## Appendix: A dislocation-loop profile from two-beam dechannelling

### Problem

A Si wafer implanted with 10¹⁵ B ions per cm² is annealed, leaving a buried band of dislocation loops. A He⁺ beam aligned with a crystal axis gives the backscattering yield $\chi_D(z)$ at depth $z$; a defect-free crystal gives $\chi_V(z)$. Both are divided by the yield for random incidence at the same depth. The made-up readings below have independent standard uncertainties $\delta\chi$ = 0.002.

| $z$ (nm) | $\chi_V$ | $\chi_D$ |
|---|---|---|
| 100 | 0.035 | 0.035 |
| 150 | 0.037 | 0.056 |
| 200 | 0.039 | 0.122 |
| 250 | 0.041 | 0.199 |
| 300 | 0.043 | 0.243 |
| 350 | 0.045 | 0.256 |

Let $n_D(z)$ be the density of extra atoms stored in loops. It is smooth, does not exceed the host density $N$, and vanishes at and beyond the first and last depths, $z_a$ and $z_b$. The results belong to a model with these assumed parameters:

- host density $N$ = 5 × 10²² cm⁻³;
- circular loops of radius $r$ = 20 nm, storing $n_s$ = 1.5 × 10¹⁵ atoms per cm² of loop area;
- dechannelling cross-section per unit length of dislocation line $w$ = 6 nm, averaged over loop orientations and independent of depth.

(a) Derive the relation between $n_D$ and the yields, including a direct-scattering factor $0\le f<1$.

(b) For $f=0$, find the profile and the areal densities of stored atoms, loops and dislocation line.

(c) Find the effect of an assumed $f$ = 0.05 on this analysis.

(d) Predict $\chi_D(z_b)$ if the loop radius doubles at fixed $w$ and fixed number of stored atoms.

### Solution

**(a) The two-beam equations.** Divide the beam into a random fraction $\chi_R$ and a channelled fraction $1-\chi_R$. We take both to share one depth scale, allow no return into channels, and let the loops and the host lattice dechannel independently. With $\lambda_V(z)$ the host's dechannelling probability per unit depth and $\sigma_D$ the cross-section per stored atom,

$$\frac{d\chi_R}{dz}=(1-\chi_R)(\lambda_V+\sigma_D n_D).$$

In the defect-free crystal the yield equals the random fraction, so $d\chi_V/dz=(1-\chi_V)\lambda_V$. Subtracting the logarithmic derivatives removes $\lambda_V$:

$$\frac{d}{dz}\ln\frac{1-\chi_R}{1-\chi_V}=-\sigma_D n_D .$$

Taking $\chi_R(0)=\chi_V(0)$ and integrating gives the forward equation

$$\chi_R(z)=1-[1-\chi_V(z)]\,e^{-\tau(z)},\qquad \tau(z)=\int_0^z\sigma_D n_D\,dz'. \tag{1}$$

Random ions backscatter at the random rate. Channelled ions backscatter at the fraction $fn_D/N$ of that rate, which defines $f$. Hence

$$\chi_D=\chi_R+(1-\chi_R)\frac{fn_D}{N},$$

and, for $f>0$,

$$\frac{n_D}{N}=\frac{\chi_D-\chi_R}{f(1-\chi_R)}. \tag{2}$$

At $f=0$ the right side of Eq. (2) becomes $0/0$. To cover this case, write $1-\chi_D=(1-\chi_R)(1-fn_D/N)$ and insert Eq. (1):

$$L(z)\equiv\ln\frac{1-\chi_V}{1-\chi_D}=\tau(z)+g(z),\qquad g=-\ln\left(1-\frac{fn_D}{N}\right). \tag{3}$$

**(b) The profile.** For $f=0$, $\chi_D=\chi_R$ and $L=\tau$. The density, and its mean between depths $z_i$ and $z_{i+1}$, are then

$$n_D=\frac{1}{\sigma_D}\frac{dL}{dz},\qquad \bar n_D=\frac{L(z_{i+1})-L(z_i)}{\sigma_D\,(z_{i+1}-z_i)}. \tag{4}$$

One loop has the cross-section $2\pi rw$ and stores $\pi r^2n_s$ atoms, so

$$\sigma_D=\frac{2w}{rn_s}.$$

Thus $\sigma_D$ = 2 × 6 nm / (20 nm × 15 nm⁻²) = 4.00 × 10⁻¹⁶ cm². The first readings give $L(z_a)=0$, and each interval is 5.00 × 10⁻⁶ cm thick.

| Interval (nm) | $L$ at the deeper edge | $\bar n_D$ (cm⁻³) |
|---|---|---|
| 100–150 | 0.0199 | 1.0 × 10¹⁹ |
| 150–200 | 0.0903 | 3.5 × 10¹⁹ |
| 200–250 | 0.1800 | 4.5 × 10¹⁹ |
| 250–300 | 0.2344 | 2.7 × 10¹⁹ |
| 300–350 | 0.2497 | 7.6 × 10¹⁸ |

The mean density is largest in the third interval. The areal density of stored atoms is

$$\Phi=\int_{z_a}^{z_b}n_D\,dz=\frac{L(z_b)}{\sigma_D},$$

so $\Phi$ = 0.2497 / (4.00 × 10⁻¹⁶ cm²) = 6.24 × 10¹⁴ cm⁻², or 0.62 atoms per implanted ion. First-order propagation of the two reading uncertainties at $z_b$ gives

$$\delta\Phi=\frac{\delta\chi}{\sigma_D}\sqrt{\frac{1}{(1-\chi_V)^2}+\frac{1}{(1-\chi_D)^2}},$$

which is 8.5 × 10¹² cm⁻².

The number of loops per unit area is $\Phi/(\pi r^2n_s)$ = 3.31 × 10¹⁰ cm⁻². Multiplying by $2\pi r$ gives the line length per unit area, $L(z_b)/w$ = 4.16 × 10⁵ cm per cm², which is independent of $r$ and $n_s$.

**(c) Small direct scattering.** At the largest tabulated density, the numerator of Eq. (2) is at most $f\bar n_D/N$ = 4.5 × 10⁻⁵. The reading uncertainty is 45 times larger, so these readings cannot supply the profile through Eq. (2).

Applying Eq. (4) instead gives, by Eq. (3), the apparent density $n_D+\sigma_D^{-1}\,dg/dz$. Since $g$ vanishes at both ends of the band, its integral $\Phi$ is unchanged. Integration by parts gives $\int z\,(dg/dz)\,dz=-\int g\,dz$, so the apparent centroid lies nearer the surface by

$$\Delta=\frac{1}{\sigma_D\Phi}\int_{z_a}^{z_b}g\,dz .$$

With $x=fn_D/N\le f$ we have $x\le g\le x/(1-f)$, and therefore

$$\frac{f}{N\sigma_D}\le\Delta\le\frac{f}{(1-f)N\sigma_D}.$$

Here $N\sigma_D$ = 2 nm⁻¹, so $\Delta$ lies between 0.0250 nm and 0.0263 nm, less than a thousandth of one depth interval.

**(d) Larger loops.** Doubling $r$ halves $\sigma_D$ and, at fixed $\Phi$, halves $\tau(z_b)$ to 0.1248. Because $n_D(z_b)=0$, the yield there equals $\chi_R$ for any $f$, and the forward equation (1) gives

$$\chi_D(z_b)=1-[1-\chi_V(z_b)]\,e^{-L(z_b)/2},$$

where $L(z_b)$ is the value from part (b). The yield falls from 0.256 to 0.157 although the loops store the same number of atoms.

How does the yield behind the band depend on the size of the loops that hold these atoms? The curve shows $\chi_D(z_b)$ from Eq. (1) against $r$ at fixed $\Phi$ = 6.24 × 10¹⁴ cm⁻², $w$ = 6 nm and $n_s$ = 1.5 × 10¹⁵ cm⁻², with the assumed and doubled radii marked. Because $\tau(z_b)=2w\Phi/(rn_s)$, the yield falls toward the defect-free value 0.045 as the loops grow, so a reading gives the number of stored atoms only if the radius is known.

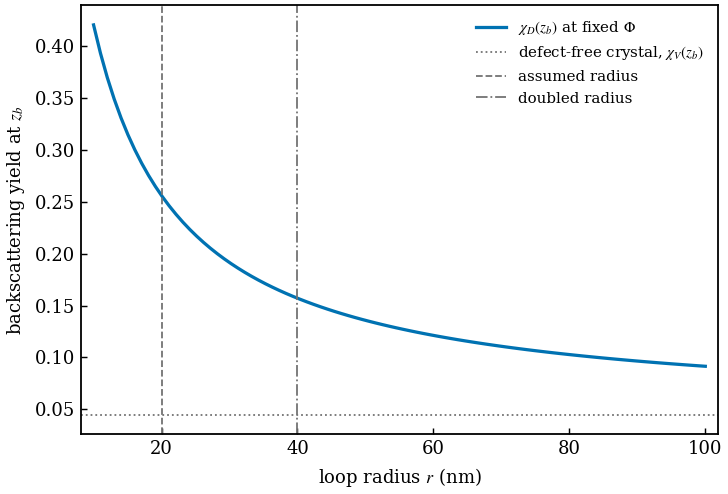

